# Dimensional penalty of widened-sigma sampling

## Model and dimensionless groups

A cell has $d$ independent normal parameter deviations $\delta_i$ with zero mean and standard deviations $\sigma_i$. Its margin is taken as linear, $m=m_0-\sum_i k_i\delta_i$ with $m_0>0$, and it fails when $m<0$. Each product $k_i\sigma_i$ has the unit of $m$. With $x_i=\delta_i/\sigma_i$ the failure region $F$ is

$$\mathbf n\cdot\mathbf x>\beta,\qquad n_i=\frac{k_i\sigma_i}{\sigma_m},\qquad \beta=\frac{m_0}{\sigma_m},\qquad \sigma_m^2=\sum_i k_i^2\sigma_i^2 .$$

The density $p(\mathbf x)$ is standard normal and rotation invariant, so take $\mathbf n$ as the first axis. The other $d-1$ directions are irrelevant to failure, even if every $k_i$ is nonzero. The failure probability is $P=\Phi(-\beta)$, where $\Phi$ is the standard normal distribution function and $\varphi$ its density.

Widened sampling draws $N$ independent points from the centred normal density $q$ with spread $c>1$ in every coordinate. It averages $w\,1_F$, with weight $w=p/q$, and this average has mean $P$. Since $q$ is also rotation invariant, the variance per sample depends on three pure numbers: $\beta$, $d$ and $c$.

Notation:

$$u=1-\frac1{c^2},\qquad a=\sqrt{1+u},\qquad h(z)=\frac{\varphi(z)}{\Phi(-z)},\qquad h'=h\,(h-z).$$

## Second moment

The weight is $w=c^d e^{-u|\mathbf x|^2/2}$, so

$$M=\int_F\frac{p^2}{q}\,d^dx=\frac{c^d}{(2\pi)^{d/2}}\int_F e^{-a^2|\mathbf x|^2/2}\,d^dx .$$

Each irrelevant coordinate gives a factor $g=c/a$. The normal coordinate gives $g\,\Phi(-a\beta)$. Hence

$$M=g^d\,\Phi\!\left(-\beta\sqrt{2-1/c^2}\right),\qquad g=\frac{c^2}{\sqrt{2c^2-1}}=\frac1{\sqrt{1-u^2}} .\tag{1}$$

Because $g>1$, the variance $M-P^2$ grows exponentially with $d$ at fixed $c$.

Define the cost $R=M/P^2$. A relative standard error $\varepsilon$ requires $N=(R-1)/\varepsilon^2$ samples. Plain sampling, $c=1$, has $M=P$, so define the gain as $G=P/M$. Widening lowers the variance when $G>1$.

## Limits in the spread

**Slight widening.** Insert $a=1+u/2-u^2/8+\dots$ in (1) and use $(\ln\Phi(-z))'=-h(z)$:

$$\ln G=Au-\left(\frac d2+B\right)u^2+O(u^3),\tag{2}$$

$$A=\frac{\beta h}{2},\qquad B=\frac{\beta h}{8}\,[1-\beta(h-\beta)],\qquad h=h(\beta).$$

The benefit is of first order and the dimensional penalty of second order. A small enough widening therefore helps at every finite $d$. The penalty $g^d$ reaches $e$ at $u^2=1-e^{-2/d}$, which for large $d$ means $c-1\simeq(2d)^{-1/2}$.

**Strong widening.** Here $g\simeq(c/\sqrt2)(1+1/4c^2)$ and $a\simeq\sqrt2\,(1-1/4c^2)$, where $1/4c^2$ stands for $1/(4c^2)$. Then

$$M=\left(\frac c{\sqrt2}\right)^{d}\Phi(-\sqrt2\beta)\left[1+\frac{d+\sqrt2\beta\,h(\sqrt2\beta)}{4c^2}+O(c^{-4})\right].\tag{3}$$

The tail factor saturates while the penalty grows as $c^d$. The crossover to this power law lies where the correction equals one, at $4c^2=d+\sqrt2\beta\,h(\sqrt2\beta)$.

## Limits in the distance to the boundary

**Small $\beta$.** From $\Phi(-z)=\tfrac12[1-\sqrt{2/\pi}\,z+O(z^3)]$,

$$R=2g^d\left[1+(2-a)\sqrt{2/\pi}\,\beta+O(\beta^2)\right].$$

At $\beta\to0$ the gain is $g^{-d}<1$.

**Large $\beta$.** Integration by parts gives $\Phi(-z)=\frac{\varphi(z)}{z}[1-z^{-2}+O(z^{-4})]$. Thus, uniformly in $c\ge1$ and $d$,

$$R=g^d\,\frac{\sqrt{2\pi}\,\beta}{a}\,e^{\beta^2/(2c^2)}\left[1+\frac{2-a^{-2}}{\beta^2}+O(\beta^{-4})\right].\tag{4}$$

Widening divides the exponent $\beta^2/2$ of plain sampling by $c^2$, at the price $g^d$.

**Break-even.** Setting $G=1$ in (1) gives the dimension above which a fixed spread loses to plain sampling:

$$d_b=\frac{\ln[\Phi(-\beta)/\Phi(-a\beta)]}{\ln g}=\frac{u\beta^2/2+\ln a+O(\beta^{-2})}{\ln g}.\tag{5}$$

## Optimal spread

Differentiating $M=(1-u)^{-d/2}\int_F p\,e^{-u|\mathbf x|^2/2}\,d^dx$ twice gives

$$\frac{\partial^2\ln M}{\partial u^2}=\frac{d}{2(1-u)^2}+\frac14\operatorname{Var}|\mathbf x|^2>0,$$

with the variance taken under the density proportional to $pw$ on $F$. So $\ln M$ is strictly convex in $u$. It falls at $u=0$ by (2) and diverges as $u\to1$ by (3). There is therefore one minimum, marked by a star, and one break-even spread beyond it. The minimum solves

$$\frac{2d\,u}{1-u^2}=\frac{\beta\,h(a\beta)}{a}.\tag{6}$$

The optimal cost $R_*$ rises with $d$, since $M$ does at each $u>0$, but it stays below $1/P$. Retuning $c$ turns the exponential growth into saturation.

## Limits in the dimension, at the optimal spread

**Few dimensions: $d$ fixed, $\beta\to\infty$.** For $s=1/c^2$ of order $\beta^{-2}$, (4) becomes

$$\ln R=\ln(\sqrt\pi\beta)-\frac d2\ln2s+\frac{\beta^2s}{2}+\frac{(d+1)s}{4}+\frac{3}{2\beta^2}+O(\beta^{-4}).$$

The second and third terms are minimal at $s=d/\beta^2$. The fourth term shifts this point, but the shift changes $\ln R$ at order $\beta^{-4}$. Hence

$$R_*=\sqrt\pi\,\beta\left(\frac{e\beta^2}{2d}\right)^{d/2}\left[1+\frac{d^2+d+6}{4\beta^2}+O(\beta^{-4})\right].\tag{7}$$

The cost is a power law, $\beta^{d+1}$. The correction reaches one at the first crossover, $d_1=\tfrac12(\sqrt{16\beta^2-23}-1)\simeq2\beta$.

**Joint limit: $\lambda=d/\beta^2$ fixed, $\beta\to\infty$.** Now (4) reads

$$\ln R=\frac{\beta^2}{2}\left[1-u-\lambda\ln(1-u^2)\right]+\ln\frac{\sqrt{2\pi}\,\beta}{a}+O(\beta^{-2}).$$

The bracket is minimal where $u^2+2\lambda u-1=0$, that is at

$$u_0=\sqrt{1+\lambda^2}-\lambda,\qquad c_0^2=\frac{1+\lambda+\sqrt{1+\lambda^2}}{2\lambda}.$$

Its minimum value is $\gamma=1-u_0-\lambda\ln(1-u_0^2)$, and

$$R_*=\frac{\sqrt{2\pi}\,\beta}{\sqrt{1+u_0}}\,e^{\gamma\beta^2/2}\,[1+O(\beta^{-2})].\tag{8}$$

Since $\ln(1/P)\simeq\beta^2/2$, the ratio $\ln R_*/\ln(1/P)$ tends to $\gamma$. Integrating $\gamma'(\lambda)=\operatorname{arsinh}\lambda-\ln2\lambda$ from the ends $\gamma(0)=0$ and $\gamma(\infty)=1$ gives the expansions of $\gamma$:

| Regime | $c_0^2$ | $\gamma$ |
|---|---|---|
| $\lambda\ll1$ | $\frac1\lambda+\frac12+O(\lambda)$ | $\lambda(1-\ln2\lambda)+\frac{\lambda^2}{2}+O(\lambda^4)$ |
| $\lambda\gg1$ | $1+\frac1{2\lambda}+O(\lambda^{-2})$ | $1-\frac1{4\lambda}+\frac1{32\lambda^3}+O(\lambda^{-5})$ |

The leading asymptotes $c_0^2=1/\lambda$ and $c_0^2=1$ meet at the second crossover, $d_2=\beta^2$.

**Many dimensions: $\beta$ fixed, $d\to\infty$.** The optimum moves to small $u$, where (2) applies:

$$u_*\simeq\frac{A}{d+2B},\qquad \ln G_*=\frac{A^2}{2(d+2B)}+O(d^{-3}).$$

The gain tends to one. At leading order it has fallen to $e$ at the third crossover, $d_3=A^2/2$, which approaches $\beta^4/8$ for large $\beta$.

## Numbers for an 8T cell

Take a model cell with a threshold voltage and a current factor for each of its eight transistors, so $d$ = 16. Assume a nominal margin of 150 mV and a margin standard deviation of 30 mV. Then $\beta$ = 5 and $P$ = 2.87 × 10⁻⁷. The target relative error is $\varepsilon$ = 0.1. All results below belong to this model.

Equation (1), with the optimum from (6), gives:

| $c$ | Penalty $g^d$ | Cost $R$ | Samples $N$ | Gain $G$ |
|---|---|---|---|---|
| 1 | 1 | 3.49 × 10⁶ | 3.49 × 10⁸ | 1 |
| 1.25 | 3.04 | 1.02 × 10⁵ | 1.02 × 10⁷ | 34.3 |
| 1.50 (optimum) | 18.9 | 5.23 × 10⁴ | 5.23 × 10⁶ | 66.7 |
| 2 | 745 | 1.69 × 10⁵ | 1.69 × 10⁷ | 20.6 |
| 3 | 2.66 × 10⁵ | 1.02 × 10⁷ | 1.02 × 10⁹ | 0.341 |

The penalty reaches $e$ at $c$ = 1.23, break-even lies at $c$ = 2.74, and the crossover to the power law (3) at $c$ = 4.09. By (5), $d_b$ = 23.3 for $c$ = 2 and $d_b$ = 14.6 for $c$ = 3. The latter is below the cell's dimension, so that spread needs more samples than plain sampling.

Varying the dimension at the same $\beta$:

| $d$ | $R$ at $c$ = 2 | $c_*$ | $R_*$ | $G_*$ |
|---|---|---|---|---|
| 1 | 343 | 5.10 | 55.6 | 6.27 × 10⁴ |
| 4 | 1190 | 2.63 | 821 | 4250 |
| 16 | 1.69 × 10⁵ | 1.50 | 5.23 × 10⁴ | 66.7 |
| 64 | 7.00 × 10¹³ | 1.11 | 9.69 × 10⁵ | 3.60 |

The crossovers are $d_1$ = 9.21, $d_2$ = 25 and $d_3$ = 84.1. The cell lies between the first two. The correction term in (7) is 2.78, larger than one, so the cell is outside the range of that expansion. The joint limit, with $\lambda$ = 0.640, gives $c_0$ = 1.49 and $\gamma$ = 0.681. Equation (8) then gives a cost of 4.99 × 10⁴, against 5.23 × 10⁴ from (1) and (6).

The optimal cost $R_*$, plotted against $d$ at $\beta$ = 5, bends over and stays below the cost $1/P$ of plain sampling, and the joint limit (8) follows it closely through all three crossovers. The curves for the fixed spreads $c$ = 1.25 and $c$ = 1.5 each touch it at the one dimension where that spread is optimal. They grow exponentially with $d$ and cross $1/P$ at their break-even dimensions $d_b$.

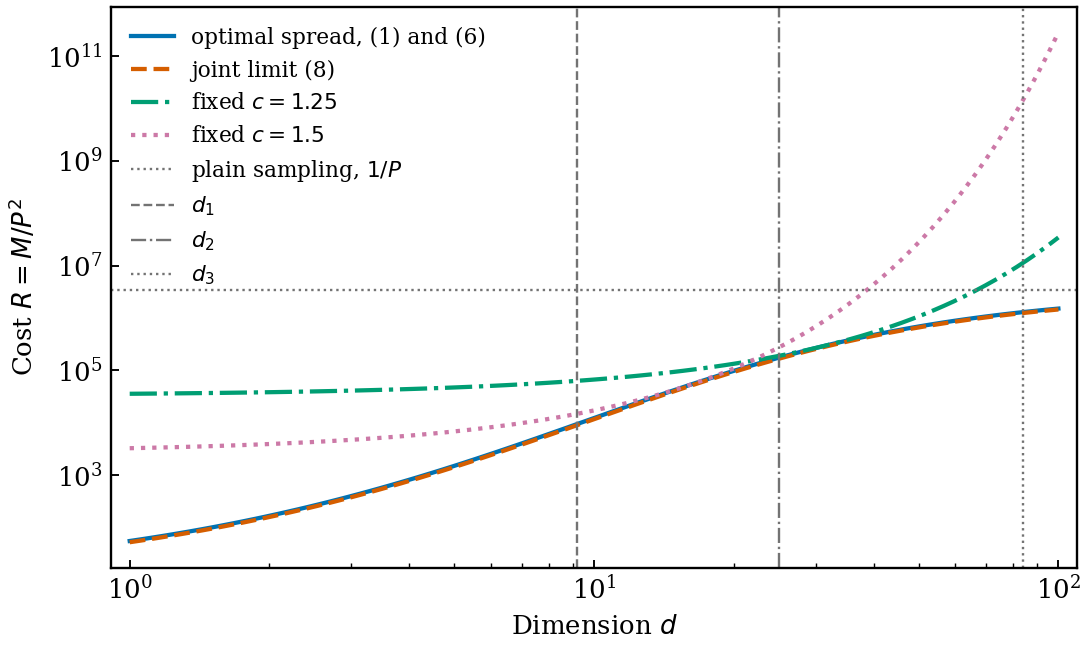

Suppose finally that the margin depends on just the 4 parameters of the two read-port transistors. Drawing the other parameters from their own distributions makes their weight factors one, so (1) holds with $d$ = 4. At the respective optimal spreads the sample count falls from 5.23 × 10⁶ to 8.20 × 10⁴, a factor of 63.8.